# False alarms of a hydrogen sensor in a pump room

## Problem

A tin dioxide sensor monitors hydrogen in a pump room. When its filtered reading rises through the alarm level, an interlock closes the hydrogen supply. No leak is present, but noise can still carry the reading over the level. Each upward crossing in this state counts as one false alarm.

The sensor is a model device with a linearised output. Readings are mole fractions in ppm. Two first-order stages of unit gain at zero frequency act in series:

- The sensing layer has an assumed time constant $t_1$ = 8 s.
- The electronic filter is set to the time constant $t_2$ = 2 s.

The noise enters ahead of both stages. It is stationary Gaussian white noise $w(t)$ of zero mean, expressed as an equivalent hydrogen mole fraction, with

$$\langle w(t)\,w(t')\rangle = D\,\delta(t-t').$$

Its assumed strength is $D$ = 2000 ppm² s. In this convention $D$ is the two-sided spectral density per hertz.

The other data are:

| Quantity | Value |
|---|---|
| Mean reading without a leak | 20 ppm |
| Alarm level | 70 ppm |
| Permitted mean number of false alarms per year | 0.1 |
| Length of the year | 365 days of 86400 s each |
| Leak used to compare response times: sudden, lasting rise in hydrogen | 200 ppm |

**Tasks**

1. Find the standard deviation $s$ of the filtered reading.
2. Derive the false-alarm rate and evaluate it for the present settings.
3. Meet the permitted number by raising the alarm level alone (option A).
4. Meet it by lengthening $t_2$ alone (option B).
5. Compare the times at which the two options respond to the leak.

## Solution

### 1. Noise of the filtered reading

Let $x(t)$ be the deviation of the filtered reading from its mean, and $u(t)$ the deviation after the first stage. The stages obey

$$t_1\dot u=-u+w,\qquad t_2\dot x=-x+u .$$

At angular frequency $\omega$ each stage divides the noise power by $1+\omega^2t_i^2$. The variance of $x$ is therefore

$$s^2=\frac{D}{2\pi}\int_{-\infty}^{\infty}\frac{d\omega}{(1+\omega^2t_1^2)(1+\omega^2t_2^2)} .$$

For $t_1\neq t_2$, partial fractions give

$$\frac{1}{(1+\omega^2t_1^2)(1+\omega^2t_2^2)}=\frac{1}{t_1^2-t_2^2}\left[\frac{t_1^2}{1+\omega^2t_1^2}-\frac{t_2^2}{1+\omega^2t_2^2}\right].$$

With $\int_{-\infty}^{\infty}d\omega/(1+\omega^2t^2)=\pi/t$, the integral becomes $\pi(t_1-t_2)/(t_1^2-t_2^2)=\pi/(t_1+t_2)$. Hence

$$s^2=\frac{D}{2(t_1+t_2)} .$$

The case $t_1=t_2$ follows by continuity. The data give

$s^2$ = (2000 ppm² s) / [2 × (8 s + 2 s)] = 100 ppm²,

so $s$ = 10 ppm.

### 2. Rate of upward crossings

**The slope of the reading.** A crossing rate depends on how fast the reading moves as well as on how far it strays. Differentiation multiplies the power spectrum by $\omega^2$, so the variance of $\dot x$ is

$$r^2=\frac{D}{2\pi}\int_{-\infty}^{\infty}\frac{\omega^2\,d\omega}{(1+\omega^2t_1^2)(1+\omega^2t_2^2)} .$$

Here the partial fractions are

$$\frac{\omega^2}{(1+\omega^2t_1^2)(1+\omega^2t_2^2)}=\frac{1}{t_1^2-t_2^2}\left[\frac{1}{1+\omega^2t_2^2}-\frac{1}{1+\omega^2t_1^2}\right],$$

and the integral is $\pi/[t_1t_2(t_1+t_2)]$. Thus

$$r^2=\frac{D}{2t_1t_2(t_1+t_2)}=\frac{s^2}{t_1t_2} .$$

For the present settings $r$ = 2.50 ppm/s.

**Independence of reading and slope.** In the stationary state $\langle x^2\rangle$ is constant, so

$$\langle x\dot x\rangle=\tfrac12\frac{d}{dt}\langle x^2\rangle=0 .$$

Both quantities are linear in the same Gaussian noise and are jointly Gaussian. Being uncorrelated, they are independent at any one instant.

**Counting the crossings.** Let $h$ be the alarm level minus the mean reading. A reading with slope $v>0$ crosses $h$ upward within a short time $dt$ if it starts between $h-v\,dt$ and $h$. That strip has width $v\,dt$. Summing over all positive slopes and dividing by $dt$ gives the mean crossing rate:

$$\nu=\frac{e^{-h^2/(2s^2)}}{\sqrt{2\pi}\,s}\int_0^\infty v\,\frac{e^{-v^2/(2r^2)}}{\sqrt{2\pi}\,r}\,dv .$$

The integral equals $r/\sqrt{2\pi}$. With $r/s=1/\sqrt{t_1t_2}$ the result is

$$\boxed{\;\nu=\frac{1}{2\pi\sqrt{t_1t_2}}\exp\!\left(-\frac{h^2}{2s^2}\right)\;}$$

The second stage is essential to this result. If $t_2$ tends to zero at fixed $t_1$, $D$ and $h$, then $s^2$ tends to the finite value $D/(2t_1)$ while the prefactor grows without bound.

**Evaluation.** The threshold above the mean is

$h$ = 70 ppm − 20 ppm = 50 ppm,

or 5 standard deviations. The two factors of the rate are:

- prefactor $1/(2\pi\sqrt{t_1t_2})$ = 0.0398 s⁻¹
- exponential $\exp[-h^2/(2s^2)]$ = 3.73 × 10⁻⁶

Their product is $\nu$ = 1.48 × 10⁻⁷ s⁻¹. One year lasts $T$ = 3.1536 × 10⁷ s, so the mean number of false alarms is

$\nu T$ = 4.68 per year.

This exceeds the permitted number by a factor of 46.8.

### 3. Option A: raise the alarm level

The permitted rate is

$\nu^*$ = 0.1 / (3.1536 × 10⁷ s) = 3.17 × 10⁻⁹ s⁻¹.

Setting $\nu=\nu^*$ and solving for the threshold gives

$$h_A=s\sqrt{2\ln\frac{1}{2\pi\nu^*\sqrt{t_1t_2}}} .$$

The argument of the logarithm is dimensionless and equals 1.25 × 10⁷. With $s$ = 10 ppm the threshold is $h_A$ = 57.2 ppm. Adding the mean reading gives an alarm level of 77.2 ppm.

A rise of 7.18 ppm in the level thus brings the mean number of false alarms down to the permitted value.

**Probability of a false alarm in a year.** The mean number also bounds a probability. The reading can be at or above the level during the year only if it starts there or crosses upward later. The probability of at least one crossing cannot exceed the mean number of crossings, so

$$P\le \tfrac12\,\mathrm{erfc}\!\left(\frac{h_A}{\sqrt2\,s}\right)+\nu^*T .$$

The first term is 5.40 × 10⁻⁹, and the second is 0.1. The bound is $P\le$ 0.100. It does not require successive crossings to be independent.

### 4. Option B: lengthen the electronic filter

Now $h$ stays at 50 ppm and $t_2$ changes. The standard deviation changes with it, so the present value of $s$ must not be reused. Substituting $s^2=D/[2(t_1+t_2)]$ into $\nu=\nu^*$ and taking the logarithm gives

$$\frac{h^2(t_1+t_2)}{D}+\ln\!\left(2\pi\nu^*\sqrt{t_1t_2}\right)=0 .$$

Both terms on the left increase with $t_2$, so there is one root. Solving numerically gives

$t_{2,B}$ = 4.73 s.

The new standard deviation is $s_B$ = 8.86 ppm. The longer filter lowers both factors of the rate: the prefactor, through $\sqrt{t_1t_2}$, and the exponential, through $s$.

### 5. Response to a leak

Let the hydrogen mole fraction rise suddenly by $C$ = 200 ppm at time zero and then stay constant. Without noise, the reading rises by $C\,g(t)$, where $g$ obeys

$$t_1t_2\,\ddot g+(t_1+t_2)\,\dot g+g=1,\qquad g(0)=\dot g(0)=0 .$$

For $t_1\ne t_2$ the solution is

$$g(t)=1-\frac{t_1e^{-t/t_1}-t_2e^{-t/t_2}}{t_1-t_2} .$$

Its derivative, $(e^{-t/t_1}-e^{-t/t_2})/(t_1-t_2)$, is positive for $t>0$. The response therefore rises steadily from 0 towards 1, and the alarm time is the one root of $C\,g(t)=h$. Solving this equation for each setting gives:

| Setting | $t_2$ (s) | Alarm level (ppm) | Mean false alarms per year | Alarm time (s) |
|---|---|---|---|---|
| Present | 2 | 70 | 4.68 | 4.17 |
| Option A | 2 | 77.2 | 0.100 | 4.64 |
| Option B | 4.73 | 70 | 0.100 | 5.98 |

Both options meet the false-alarm target. For this leak and without noise, option A responds 1.35 s earlier than option B.

The noise-free comparison changes for small leaks. Since $g(t)$ rises towards 1 but stays below it at every finite time, the noise-free reading reaches the alarm level if $C>h$ and not otherwise. Without noise, a lasting rise between 50 ppm and 57.2 ppm therefore triggers option B but not option A.

The alarm time without noise is plotted against the sudden, lasting rise $C$ for option A ($t_2$ = 2 s, alarm level 77.2 ppm) and option B ($t_2$ = 4.73 s, alarm level 70 ppm), both with $t_1$ = 8 s. Just above $C=h_A$, option B responds much earlier, but the curves cross as $C$ grows, and for the larger leaks shown option A is the faster one.

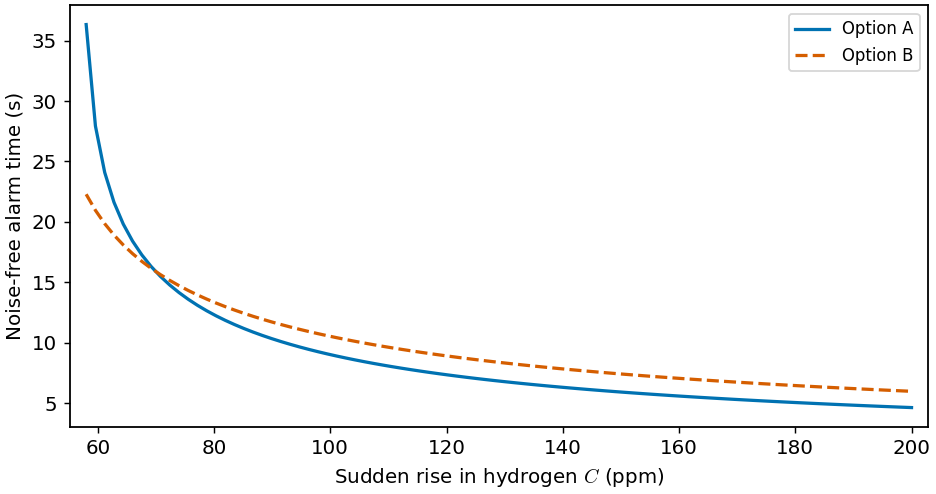

## Answer

For the model sensor, $s$ = 10 ppm and the present settings give a mean of 4.68 false alarms per year. The target of 0.1 per year is met by an alarm level of 77.2 ppm with the present filter, or by a filter time constant of 4.73 s with the present alarm level. For the sudden rise of 200 ppm, the noise-free reading reaches the alarm level earlier under option A. For a lasting rise between 50 ppm and 57.2 ppm, the noise-free reading reaches the alarm level under option B but not under option A.

These results rest on stationary Gaussian white noise, two linear first-order stages in series, and a constant mean reading.